Student: If the wafer surface is an equipotential, the electric field there is normal to it. How can ions arrive at a slant and etch tilted holes near the wafer edge?

Lecturer: An ion arrives along its velocity, and the velocity comes from the field integrated over the whole flight. Where the sheath changes thickness, the equipotentials above the wafer slope, and the ion collects sideways momentum on its way down.

Take the wafer surface as the plane z = 0, with z pointing up into the plasma, and let x run along the surface towards the rim. The sheath edge lies at z = h(x), and nothing depends on the third coordinate. A prime means d/dx. The tilt θ is the angle between the ion's velocity at the wafer and the downward normal, counted positive when the ion moves towards +x.

Student: What are you assuming about the sheath?

Lecturer: Five things.

First, the sheath is steady. The potential φ is zero on the sheath edge and −V₀ on the wafer, with the same V₀ > 0 at every x. Beyond the rim the surface continues in the same plane and at the same potential.

Second, the sheath contains no electrons and one species of ion, of mass M and charge +e. The ions move nonrelativistically and without collisions, and the force on them is electrostatic.

Third, the ions start from rest at the sheath edge: we neglect their entrance velocity.

Fourth, the field vanishes at the sheath edge, so the current is limited by space charge.

Fifth, the thickness varies slowly. We write h(x) = h₀H(x/ℓ), where H and its derivatives are of order one and η = h₀/ℓ is small, and we seek the solution as an expansion in η. Then h′ is of order η, and hh″ is of order η².

Student: I suspect you will use the Child law at each x. But that law is one-dimensional, and the effect you want is two-dimensional. Aren't you discarding terms as large as the one you keep?

Lecturer: The two-dimensional equations decide that. Let n be the ion density, (v_x, v_z) the ion velocity and ε₀ the vacuum permittivity. Poisson's equation, conservation of ions, conservation of energy and Newton's law along x read

∂²φ/∂x² + ∂²φ/∂z² = −en/ε₀,  (1)

∂(nv_x)/∂x + ∂(nv_z)/∂z = 0,  (2)

M(v_x² + v_z²)/2 = −eφ,  (3)

M(v_x ∂v_x/∂x + v_z ∂v_x/∂z) = eE_x,  (4)

with E_x = −∂φ/∂x. Equation (3) has no added constant because every ion starts at rest where φ = 0. Every ion therefore reaches the wafer with the speed

v₀ = √(2eV₀/M).

Now scale the variables. Put X = x/ℓ, Z = z/h₀, ψ = −φ/V₀, N = neh₀²/(ε₀V₀), v_z = −v₀w and v_x = ηv₀a. In the same order, the four equations become

∂²ψ/∂Z² + η² ∂²ψ/∂X² = N,

∂(Nw)/∂Z − η² ∂(Na)/∂X = 0,

w² + η²a² = ψ,

−w ∂a/∂Z + η² a ∂a/∂X = (1/2) ∂ψ/∂X.

The boundary conditions, imposed at Z = 0 and Z = H(X), contain no η.

Student: By writing v_x = ηv₀a you have put the smallness of the sideways velocity in by hand.

Lecturer: The last equation justifies that choice. Its leading terms contain no η, so a, which starts from zero, is driven to a value of order one. Notice also that the small parameter appears as η² throughout. Dropping those terms leaves ψ, N, w and a with corrections of order η². The first three equations then form a one-dimensional problem at each x, and the fourth gives the sideways velocity from its solution. We keep a term of order η in v_x and discard one of order η³.

Student: Then solve the one-dimensional problem.

Lecturer: At leading order, (2) says that the downward current density J = en|v_z| is independent of z. Let s = h − z be the distance below the sheath edge, and let U = −φ. Equation (3) gives |v_z| = √(2eU/M), and (1) becomes

d²U/ds² = K/√U, with K = (J/ε₀)√(M/(2e)).

Multiply by dU/ds and integrate from the edge, where U and dU/ds both vanish:

(1/4)(dU/ds)² = K√U.

Take the positive root, since U grows towards the wafer, and separate the variables: U^(−1/4) dU = 2√K ds. A second integration gives

U^(3/4) = (3/2)√K s.

At s = h we need U = V₀, so K = 4V₀^(3/2)/(9h²). That is the Child law,

J = (4/9) ε₀ √(2e/M) V₀^(3/2)/h².  (5)

Introduce the fraction of the sheath already crossed,

u = 1 − z/h(x),

which runs from 0 at the edge to 1 at the wafer. The potential and the downward velocity are then

φ = −V₀u^(4/3), v_z = −v₀u^(2/3).  (6)

Student: With the voltage fixed, how can the thickness vary at all?

Lecturer: Through the current. By (5), J is proportional to 1/h², so

J′/J = −2h′/h.  (7)

Prescribing h(x) at fixed voltage amounts to prescribing the ion supply: the sheath is thicker where fewer ions enter.

Student: I still distrust the edge. The density goes as u^(−2/3) there and diverges. The term you dropped from Poisson's equation might diverge faster.

Lecturer: Compare the two terms directly. At fixed z,

∂u/∂x = zh′/h² = (1 − u)h′/h,

∂²u/∂x² = (1 − u)(hh″ − 2h′²)/h².

Differentiating (6) twice in each direction gives

∂²φ/∂z² = −(4/9)V₀u^(−2/3)/h²,

∂²φ/∂x² = −V₀[(4/9)u^(−2/3)(∂u/∂x)² + (4/3)u^(1/3) ∂²u/∂x²].

The ratio of the dropped term to the kept one is

(1 − u)²h′² + 3u(1 − u)(hh″ − 2h′²).

It is bounded and of order η² across the whole sheath, the edge included.

Student: All right. Where is the sideways force?

Lecturer: It comes from the dependence of u on x. From (6),

E_z = −(4V₀/(3h)) u^(1/3),

E_x = (4V₀/(3h)) h′ u^(1/3)(1 − u).  (8)

E_x vanishes at the wafer, as you required of an equipotential. Inside the sheath it has the sign of h′, so it pushes a positive ion towards the thicker side.

Student: I would have guessed the thinner side, where the field is stronger.

Lecturer: Compare two points at the same height. The one under the thicker sheath has the larger u, so by (6) its potential is more negative, and a positive ion is pushed towards it.

Now use (4) at leading order, Mv_z ∂v_x/∂z = eE_x. At fixed x we have ∂/∂z = −(1/h) ∂/∂u. Inserting (6) and (8),

(Mv₀/h) u^(2/3) ∂v_x/∂u = (4eV₀/(3h)) h′ u^(1/3)(1 − u).

The thickness cancels, and eV₀ = Mv₀²/2 leaves

∂v_x/∂u = (2/3)v₀h′ [u^(−1/3) − u^(2/3)].

The singularity at u = 0 is integrable. Integrating from the edge, where v_x = 0,

v_x = v₀h′ [u^(2/3) − (2/5)u^(5/3)].  (9)

Divide by the downward speed in (6) to get the inclination of the path:

v_x/|v_z| = h′(1 − 2u/5).  (10)

At the wafer u = 1. Since θ and tan θ agree to first order,

θ = (3/5) dh/dx.  (11)

The ions arrive tilted towards the thicker side. For a given slope, the tilt is independent of the voltage, the ion mass and the thickness itself. By (7) it can also be written θ = −(3/10)hJ′/J, so the ions lean towards lower current density.

Student: You integrated at fixed x, but the ion moves sideways. It does not stay under the same h.

Lecturer: Its drift follows from (10). While descending by h du, it moves sideways by h′(1 − 2u/5)h du. Integration from 0 to 1 gives

Δx = (4/5)hh′.  (12)

Over that distance the thickness changes by the fraction h′Δx/h = (4/5)h′², which is of second order. The slope changes by h″Δx, which is of third order. Neither affects (11), and we may evaluate h′ at the point of entry or at the point of impact.

Student: Why 3/5, though? The sheath edge has slope h′ and the wafer has slope zero. The average is one half.

Lecturer: One half is the average over distance. By (8) the field is inclined to the vertical by E_x/|E_z| = (1 − u)h′, which does fall linearly from h′ to zero. But each gain in downward speed brings a gain in sideways speed in that same ratio:

dv_x = (1 − u)h′ d|v_z|.

The average must therefore be taken over the speed gained. With w = |v_z|/v₀ = u^(2/3), we have u = w^(3/2), and

θ = h′ ∫₀¹ (1 − w^(3/2)) dw = (1 − 2/5)h′.

The ion has half its final speed after crossing the fraction 0.354 of the sheath. The upper part, where the field is most inclined, thus carries more weight than its share of the distance.

How far does the ion's direction lag behind that of the field on the way down? The plot shows the inclinations of the field, from (8), and of the path, from (10), in units of h′ against u at fixed x. Both start from h′ at the sheath edge, but the field turns until it is normal to the wafer, while the ion keeps the sideways momentum it gained higher up and lands with the tilt (3/5)h′.

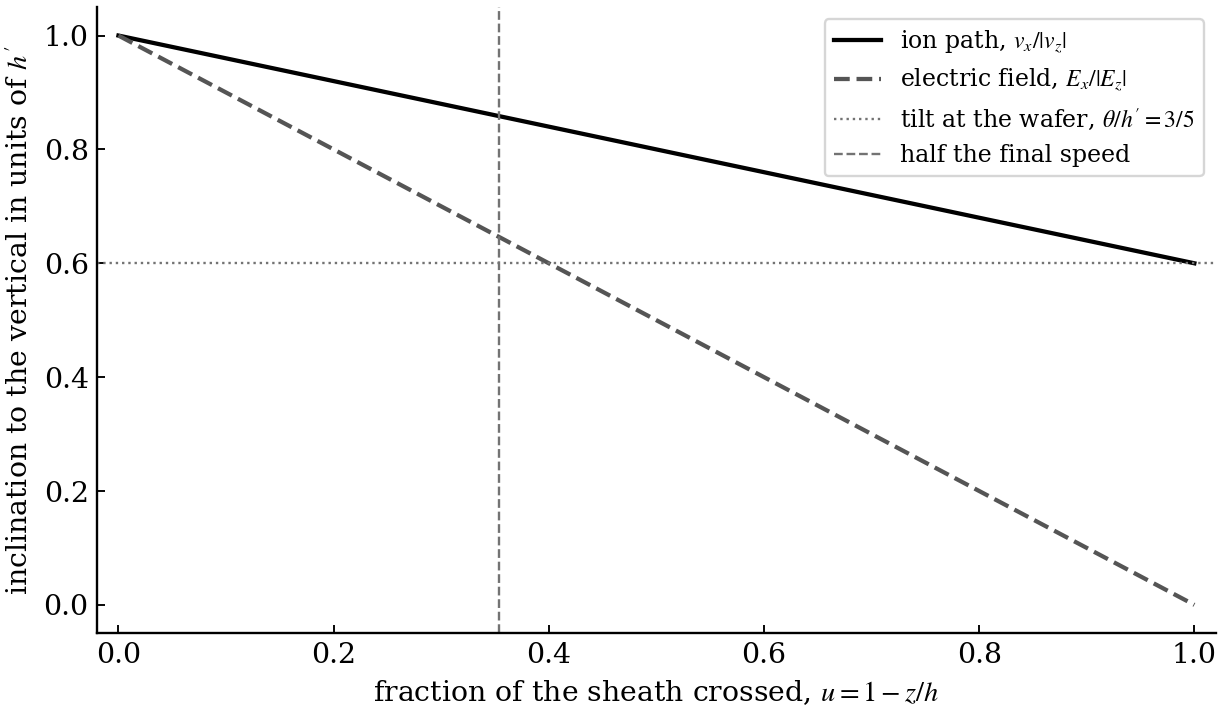

Student: That is the same approximation told twice. Can you solve a case with the dropped terms kept, so that I can see their size?

Lecturer: Take a straight sheath edge with h′ = tan β > 0, so that the sheath is a wedge of angle β. Use polar coordinates about its apex: ρ is the distance, and t is the angle measured from the sheath edge, with the wafer at t = β. A subscript t denotes a derivative with respect to t.

Try a velocity equal to v₀ times the gradient of ρg(t). Its components are v₀g along ρ and v₀g_t along increasing t. For a gradient flow the acceleration is the gradient of half the squared speed, so Newton's law is satisfied in both directions once the energy equation holds:

ψ = g² + g_t².

This depends on t and not on ρ, so Poisson's equation gives n = ε₀V₀ψ_tt/(eρ²). Conservation of ions in polar coordinates is ∂(ρng)/∂ρ + ∂(ng_t)/∂t = 0. Because ρn is proportional to 1/ρ, this becomes

(ψ_tt g_t)_t = ψ_tt g.  (13)

No term has been dropped. Near the edge we need the behaviour ψ ∝ t^(4/3), which makes the speed and the field vanish there. So expand

g_t = A t^(2/3) (1 + bt² + …),

g = A t^(5/3) (3/5 + (3/11)bt² + …),

where A is fixed by ψ = 1 at t = β and b is to be found. Squaring and adding, and then differentiating twice,

ψ = A² t^(4/3) [1 + (2b + 9/25)t² + …],

ψ_tt = (4/9)A² t^(−2/3) [1 + (35b + 63/10)t² + …].

The two products in (13) are

ψ_tt g_t = (4/9)A³ [1 + (36b + 63/10)t² + …],

ψ_tt g = (4/9)A³ [(3/5)t + …].

Matching the terms linear in t in (13) requires 2(36b + 63/10) = 3/5, so b = −1/6.

On the wafer the direction of increasing ρ is +x. Hence tan θ is g/g_t at t = β, and A cancels:

tan θ = (3/5)β [1 − (6/11)bβ² + …] = (3/5)β [1 + β²/11 + …].

Finally substitute β = h′ − h′³/3 + …:

tan θ = (3/5)h′ [1 − (8/33)h′² + …].  (14)

The factor 3/5 and the direction are recovered, and for a straight edge the first correction has the relative size (8/33)h′².

Student: A wafer is round, and you have treated its edge as straight.

Lecturer: Let x be the radius r, with symmetry about the wafer's axis. The ions have no azimuthal velocity, so (4) keeps its form. Equation (1) gains the term (1/r) ∂φ/∂r. By (6) and (8), its ratio to ∂²φ/∂z² is 3u(1 − u)hh′/r, whose magnitude peaks at u = 1/2 with the value (3/4)h|h′|/r. Equation (2) gains the term nv_x/r, which describes the change in circumference of a descending ring of ions. By (12) that fractional change is (4/5)hh′/r. Both are of second order when h/r is of order η or smaller, and (11) then holds for the radial tilt.

Student: So far you have an ion direction. You do not yet have a hole.

Lecturer: That needs a sixth premise, about the etching. A mask fixes the mouth of the hole, and the etch front advances along the direction in which the ions arrive. That direction stays constant during the etch, and nothing deflects the ions inside the hole. We also take the hole to be so small compared with h that the sheath still sees a flat equipotential surface.

Each increment of depth then moves the centre of the etch front sideways by tan θ times that increment. At a depth L, measured normal to the wafer, the bottom is displaced from the mouth by

δ = L tan θ = (3/5) L dh/dx,  (15)

to first order in the slope and towards the thicker sheath. This is the result for a steady, collisionless, space-charge-limited sheath of slowly varying thickness, at constant voltage over a flat surface, with ions starting from rest and holes following the ions.

Student: Shouldn't the drift Δx be added to that shift?

Lecturer: No. The drift determines which ion reaches a given opening, but the opening stays where the mask puts it. The displacement of the bottom from the mouth depends on the direction of arrival and on the depth.

Student: Then give me the size of the effect.

Lecturer: Take a wafer of diameter 300 mm, with channel holes L = 6 µm deep, under a sheath that thickens towards the rim with a uniform slope of 0.01. For the model, assume a site 5 mm inside the rim, a local sheath thickness of 5 mm, a sheath voltage of 2000 V, singly charged ions of mass 40 amu and a hole diameter of 100 nm.

In this model the ions land at v₀ = 98.2 km/s. Equation (5) gives a current density of 30.9 A/m², and by (7) the slope corresponds to an outward fall in that current of 0.40 per cent per millimetre. Equation (9) gives a sideways velocity at the wafer of 589 m/s, and (12) gives a drift across the sheath of 40 µm.

The relative correction in (14) is 2.4 × 10⁻⁵. At the site's radius of 145 mm, the two terms due to the round shape have the relative sizes 2.6 × 10⁻⁴ and 2.8 × 10⁻⁴.

The tilt and the shift follow from the given slope and depth, without the assumed parameters. Equation (11) gives θ = 6.0 mrad, or 0.34°. By (15), the bottom of each hole lies δ = 36 nm farther from the wafer's centre than its mouth, which is 36 per cent of the assumed hole diameter.